\section*{The staircase limit of stacked DRAM}

Consider a three-dimensional DRAM made of $N$ identical layers of cells, each layer with its own wordline conductor. A vertical contact reaches a layer on a \emph{landing}, a piece of that layer which the layers above leave uncovered. The landings form a staircase beside the active block. We define the areal density $D$ as the number of cells in all layers divided by the substrate area under block and staircase together. At each question marked \textbf{Predict}, settle on an answer before reading on.

The results hold under four premises.
\begin{enumerate}
\item Every layer, the top one included, needs one step, which adds a length $p$ to the structure.
\item The steps lie in a single line, do not overlap when seen from above, and are as wide as the block.
\item Cells fill the block, whose length is $L$. Each has a footprint $a$ in its layer, including its share of the wiring and isolation inside the block.
\item The quantities $L$, $a$ and $p$ do not change with $N$, and no area outside block and staircase is counted.
\end{enumerate}

\subsection*{A model with two cells per layer}

Take a strip of width $w$ with two cells in each layer, and assume that a cell is as long as a step. Then $L=2p$ and $a=wp$. Seen from above, the strip consists of equal tiles of area $a$, each lying under a pile of cells or under a landing.

\medskip\noindent\textbf{Predict.} One layer holds two cells on three tiles, two for the cells and one for the landing. Does a second layer double the density?

\medskip
It does not. The second layer goes underneath the first and must project one tile farther to receive its contact. There are now four cells on four tiles, so $aD$ rises from $2/3$ to $1$, a factor of $3/2$.

Each further layer adds two cells and one tile. With $N$ layers there are $2N$ cells on $N+2$ tiles:
\begin{equation}
D_2(N)=\frac{2N}{a\,(N+2)},
\label{eq:small}
\end{equation}
where the subscript counts the cells per layer.

\medskip\noindent\textbf{Predict.} As $N$ grows, does this density pass through a maximum, grow without bound, or level off?

\medskip
Subtract neighbouring values, and then subtract the density from $2/a$:
\begin{align}
D_2(N+1)-D_2(N)&=\frac{4}{a\,(N+2)(N+3)},
\label{eq:smallstep}\\
\frac{2}{a}-D_2(N)&=\frac{4}{a\,(N+2)}.
\label{eq:smallgap}
\end{align}
The first difference is positive, so every layer raises the density. The second is positive and tends to zero, so the density approaches $2/a$ from below. It levels off at the ratio of what a layer brings, two cells, to what it costs, one tile.

Half the limit requires $2N/(N+2)=1$, that is, $N=2$. With one cell per layer the same count gives $aD=N/(N+1)$, which is already at half its limit with one layer. Two cells per layer is thus the smallest model of equal tiles in which the halfway point is reached by stacking.

For numbers, take $p=$ 150 nm and an assumed width $w=$ 400 nm. The model cell then has $a=$ 0.0600 $\mu\mathrm{m}^2$, and the limit is 33.3 cells per $\mu\mathrm{m}^2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & cells & tiles & $D_2$ ($\mu\mathrm{m}^{-2}$) & fraction of limit\\
\hline
1 & 2 & 3 & 11.1 & $1/3$\\
2 & 4 & 4 & 16.7 & $1/2$\\
4 & 8 & 6 & 22.2 & $2/3$\\
8 & 16 & 10 & 26.7 & $4/5$\\
\hline
\end{tabular}
\end{center}

\subsection*{The general block}

Now allow any block length $L$, block width $W$, cell footprint $a$ and step length $p$.

\medskip\noindent\textbf{Predict.} The number 2 appeared both in the limit $2/a$ and in the halfway point $N=2$. What replaces it, and does $W$ enter?

\medskip
One layer holds $LW/a$ cells, and the structure covers the area $W(L+Np)$. The width cancels in the quotient:
\begin{equation}
D(N)=\frac{NLW/a}{W(L+Np)}=\frac{N}{a\,(1+Np/L)}.
\label{eq:general}
\end{equation}
The same two subtractions as before give
\begin{align}
D(N+1)-D(N)&=\frac{L^2}{a\,(L+Np)\,[L+(N+1)p]},
\label{eq:step}\\
\frac{L}{ap}-D(N)&=\frac{L^2}{ap\,(L+Np)}.
\label{eq:gap}
\end{align}
Both are positive, and the second tends to zero. The density therefore rises with $N$ and stays below its limit
\begin{equation}
D_\infty=\frac{L}{ap}.
\label{eq:limit}
\end{equation}
Setting $L=2p$ turns Eqs.~\eqref{eq:general}, \eqref{eq:step} and \eqref{eq:gap} into Eqs.~\eqref{eq:small}, \eqref{eq:smallstep} and \eqref{eq:smallgap}. The number 2 was $L/p$, the block length measured in steps.

The origin of the limit shows in the substrate area per cell,
\begin{equation}
\frac{1}{D}=\frac{a}{N}+\frac{ap}{L}.
\end{equation}
The first term is the cell footprint divided among $N$ layers. The second is the area $pW$ of one step divided among the $LW/a$ cells of its own layer, and stacking does not reduce it.

Let $x=Np/L$ be the ratio of staircase length to block length. Then
\begin{equation}
\frac{D}{D_\infty}=\frac{x}{1+x}.
\label{eq:reduced}
\end{equation}
Half the limit is reached at $x=1$, or $N=L/p$, where the staircase is as long as the block. If $L/p$ is not a whole number, the next whole number above it is the first layer count past the halfway point. The right side of Eq.~\eqref{eq:reduced} also equals $Np/(L+Np)$: the fraction of the limit attained is the fraction of the substrate area spent on the staircase.

\subsection*{A stack of 256 layers with shared contacts}

Assume that two blocks lie end to end, with each layer's conductor running through both. One landing of length $s$ and one contact then serve that layer in both blocks.

\medskip\noindent\textbf{Predict.} Does sharing the contacts remove the saturation?

\medskip
The pair holds $2NLW/a$ cells on an area $W(2L+Ns)$, so
\begin{equation}
D=\frac{2NL}{a\,(2L+Ns)}=\frac{N}{a\,[1+N(s/2)/L]}.
\end{equation}
This is Eq.~\eqref{eq:general} with the effective step $p=s/2$. Sharing doubles the limit, and the saturation remains.

Take $N=$ 256 and an effective step of 150 nm, which corresponds to landings of length $s=$ 300 nm. Keep the model cell used above and assume 128 cells along each block, so that $L=$ 19.2 $\mu$m and $L/p=$ 128.

\medskip\noindent\textbf{Predict.} Which row of the two-cell table describes this stack?

\medskip
The staircase length per block is $Np=$ 38.4 $\mu$m, so $x=2$. The two-cell model has $x=N/2$, and the matching row is the one with four layers. The stack reaches $2/3$ of its limit: $D=$ 1422 cells per $\mu\mathrm{m}^2$, against $D_\infty=$ 2133. Leaving out the staircase would give $N/a=$ 4267 cells per $\mu\mathrm{m}^2$, three times the density obtained with it.

Since the two models have the same $a$, Eqs.~\eqref{eq:limit} and \eqref{eq:reduced} map every row of the small table onto the long block. Layer count and density are both multiplied by $L/(2p)=$ 64:

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$, two cells & $N$, long block & $x$ & $D$ ($\mu\mathrm{m}^{-2}$) & $D/D_\infty$\\
\hline
1 & 64 & $1/2$ & 711 & $1/3$\\
2 & 128 & $1$ & 1067 & $1/2$\\
4 & 256 & $2$ & 1422 & $2/3$\\
8 & 512 & $4$ & 1707 & $4/5$\\
\hline
\end{tabular}
\end{center}

Reaching $9/10$ of the limit requires $x=9$, which for this block means 1152 layers.

\subsection*{More layers or shorter steps}

\noindent\textbf{Predict.} Starting from 256 layers, which raises the density more: doubling the number of layers, or halving the effective step?

\medskip
In Eq.~\eqref{eq:general}, doubling $N$ doubles both the numerator and $x$. Halving $p$ leaves the numerator unchanged and halves $x$. The gain factors are
\begin{equation}
G_N=\frac{2(1+x)}{1+2x},\qquad G_p=\frac{2(1+x)}{2+x}.
\end{equation}
At $x=2$ they are $6/5$ and $3/2$. Doubling the layers gives 1707 cells per $\mu\mathrm{m}^2$, whereas halving the step gives 2133.

In general $G_p>G_N$ when $2+x<1+2x$, that is, when $x>1$. The halfway point $N=L/p$ therefore also separates the two choices: below it, doubling the layers gains more, and above it, halving the step gains more.

The starting layer count $N$ is varied in the figure, which shows the density of the long block ($L=$ 19.2 $\mu$m, $a=$ 0.0600 $\mu\mathrm{m}^2$, $p=$ 150 nm) together with the densities after doubling the layers or halving the step. The curves for the two choices cross at $N=L/p=$ 128. Doubling the layers only brings the density closer to the same limit of 2133 cells per $\mu\mathrm{m}^2$, whereas halving the step doubles the limit and lets the density rise past that value.

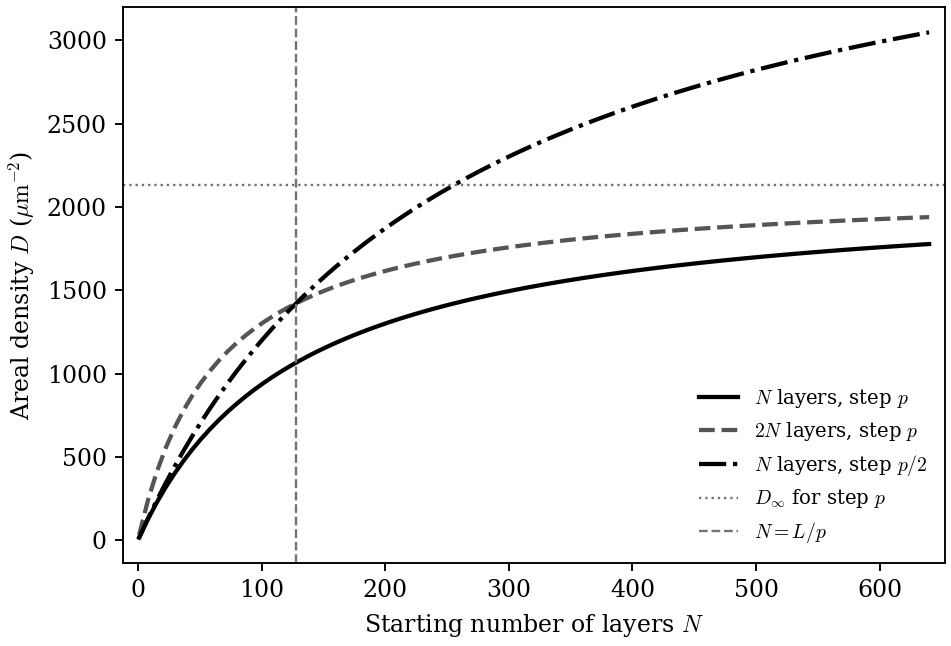

